## Response of an abrasive groove to load, hardness, size and speed

A ceria sphere of radius $R=$ 75 nm is dragged without rolling over a flat model film of silicon dioxide. It carries a load $F=$ 500 nN and moves at $V=$ 1 m/s relative to the film. The film has an assumed hardness $H=$ 8 GPa. The numerical results are those of this model.

**Question.** How do the cross-section $A$ of the groove and the volume removal rate $Q$ of the particle respond when one condition is changed and the others are kept?

- (a) The load is doubled.
- (b) The film is softened to an assumed hardness of 6 GPa.
- (c) The radius is doubled at the same load per particle.
- (d) The sliding speed is doubled.
- (e) The radius is doubled at the same polishing pressure and the same fraction of area covered by loaded particles.

### The groove law

The premises are as follows. The sphere is rigid. The film is a rigid, perfectly plastic continuum that presses on the sphere with the uniform normal pressure $H$, independent of speed. Friction traction, adhesion, elastic recovery and pile-up at the groove edges are left out. All material displaced from the groove leaves the film.

Let $a$ be the half-width of the groove at the level of the original surface. The widest section of the immersed cap lies in the plane through the centre of the sphere, perpendicular to the sliding direction. This section shapes the groove. Behind it the sphere curves away from the unrecovered groove, so the front half of the cap alone bears the load.

On a surface element $dS$ whose normal makes an angle $\theta$ with the vertical, the vertical force is $H\cos\theta\,dS$, which is $H$ times the horizontal projection of the element. The front half of the cap projects onto a half-disc of radius $a$. Vertical balance therefore gives

$$
F=\frac{\pi a^2}{2}H,\qquad a=\sqrt{\frac{2F}{\pi H}} .
$$

The groove section is a circular segment with chord $2a$. At lateral distance $y$ from the centre line its depth is $\sqrt{R^2-y^2}-\sqrt{R^2-a^2}$. For $a\ll R$ this becomes $(a^2-y^2)/(2R)$, with greatest depth $\delta=a^2/(2R)$. Integration across the groove gives

$$
A=\int_{-a}^{a}\frac{a^2-y^2}{2R}\,dy=\frac{2a^3}{3R}
=\frac{2}{3R}\left(\frac{2F}{\pi H}\right)^{3/2}.
$$

In unit time the sphere sweeps this section through a length $V$, so $Q=AV$.

### Prediction by reasoning

The area is two thirds of the width $2a$ times the depth $\delta$. Each change can be followed through these two lengths.

**(a) Double load.** The bearing area must double, so the width grows by $\sqrt2$. The depth is proportional to $a^2$ and doubles. The groove area therefore grows by $2\sqrt2$, more than in proportion to the load. At fixed speed, $Q$ grows by the same factor.

**(b) Softer film.** Load and hardness enter through the ratio $F/H$. Softening thus acts like a load increase by the factor $H/H'$, where $H'$ is the new hardness. Both width and depth increase, and $A$ and $Q$ grow by $(H/H')^{3/2}$.

**(c) Larger sphere, same load.** The bearing area is fixed by $F/H$, so the width does not change. The larger sphere is flatter across this width and reaches half as deep. Both $A$ and $Q$ are halved.

**(d) Double speed.** Speed does not enter the force balance. The groove keeps its width and depth, but twice the length is cut in unit time. Hence $A$ is unchanged and $Q$ doubles.

**(e) Larger sphere, same pressure and coverage.** Let $n$ be the number of loaded particles per unit area, $p$ the polishing pressure carried wholly by them, and $\varphi=n\pi R^2$ the covered fraction. Each particle then carries

$$
F=\frac{p}{n}=\frac{\pi R^2p}{\varphi}.
$$

Doubling $R$ quadruples the load per particle. The half-width $a\propto\sqrt F$ doubles, and so does the depth $a^2/(2R)$. The new groove is an enlarged copy of the old one, with four times its area. Thus $A$ and $Q$ increase fourfold, whereas in (c) they fell.

Does a larger sphere cut a larger or a smaller groove? The groove law is plotted against $R$ for $H=$ 8 GPa, once with the load kept at 500 nN and once with $p$ and $\varphi$ kept such that the load has this value at $R=$ 75 nm. The two curves cross at this original radius: with increasing $R$ the area falls at the same load, but rises at the same pressure and coverage.

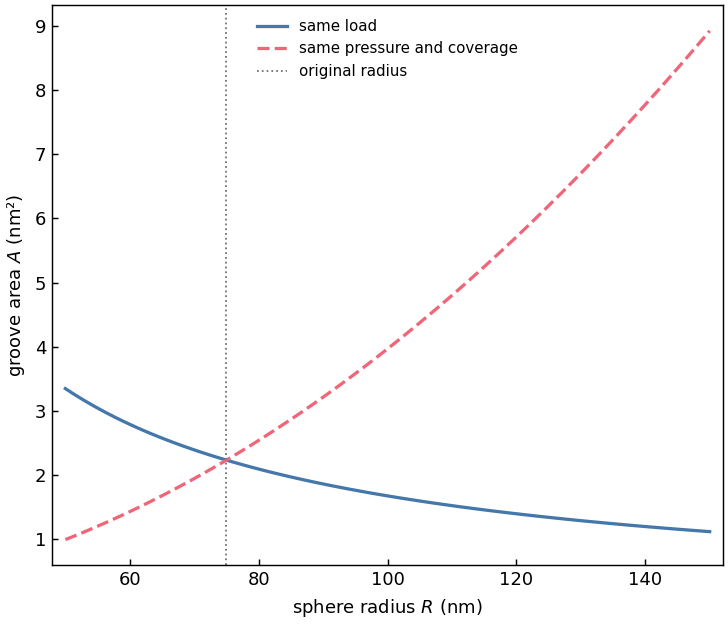

### Calculation

The groove law, evaluated for each set of conditions, gives the following values. The ratio in the fifth column refers to the original groove area $A_0$.

| Condition | $a$ (nm) | $\delta$ (nm) | $A$ (nm²) | $A/A_0$ | $Q$ (µm³/s) |
|---|---:|---:|---:|---:|---:|
| Original | 6.31 | 0.265 | 2.23 | 1 | 2.23 |
| (a) Load doubled | 8.92 | 0.531 | 6.31 | 2.83 | 6.31 |
| (b) Film softened | 7.28 | 0.354 | 3.43 | 1.54 | 3.43 |
| (c) Radius doubled, same load | 6.31 | 0.133 | 1.12 | 0.500 | 1.12 |
| (d) Speed doubled | 6.31 | 0.265 | 2.23 | 1 | 4.46 |
| (e) Radius doubled, same pressure and coverage | 12.6 | 0.531 | 8.92 | 4 | 8.92 |

The shallow-groove step can be checked against the full circular segment,

$$
A_{\rm seg}=R^2\arcsin\frac aR-a\sqrt{R^2-a^2}
=\frac{2a^3}{3R}\left(1+\frac{3a^2}{10R^2}+\cdots\right).
$$

For the original groove the full segment exceeds the shallow result by 0.213 %. The leading relative correction is proportional to $F/(HR^2)$, which is largest in case (a). There the excess is 0.428 %.

### Small changes and compensation

Taking the logarithm of the groove law and differentiating gives

$$
\frac{dA}{A}=\frac32\frac{dF}{F}-\frac32\frac{dH}{H}-\frac{dR}{R}.
$$

Here $F$, $H$ and $R$ are independent. The signs agree with cases (a), (b) and (c). For a finite change the powers must be used: extending the linear relation to a doubled load would give a factor $5/2$, below the value $2^{3/2}=$ 2.83 from the groove law.

The same powers show how one change can cancel another. If the radius doubles, $A$ stays fixed when $F^{3/2}$ also doubles. The load must then rise by the factor $2^{2/3}=$ 1.59, to 794 nN.

In case (e) the load rises by the larger factor 4, which is why the groove grows. The response of the whole film differs from that of one particle, because the number of loaded particles per unit area falls to one quarter. If each particle meets a locally flat surface, the mean rate of thickness loss is

$$
\dot h=nAV=\frac{2V}{3\pi\sqrt{\varphi}}\left(\frac{2p}{H}\right)^{3/2}.
$$

The radius cancels. Doubling it at fixed $p$, $\varphi$, $H$ and $V$ makes each groove four times larger in section and leaves the mean removal rate of the film unchanged.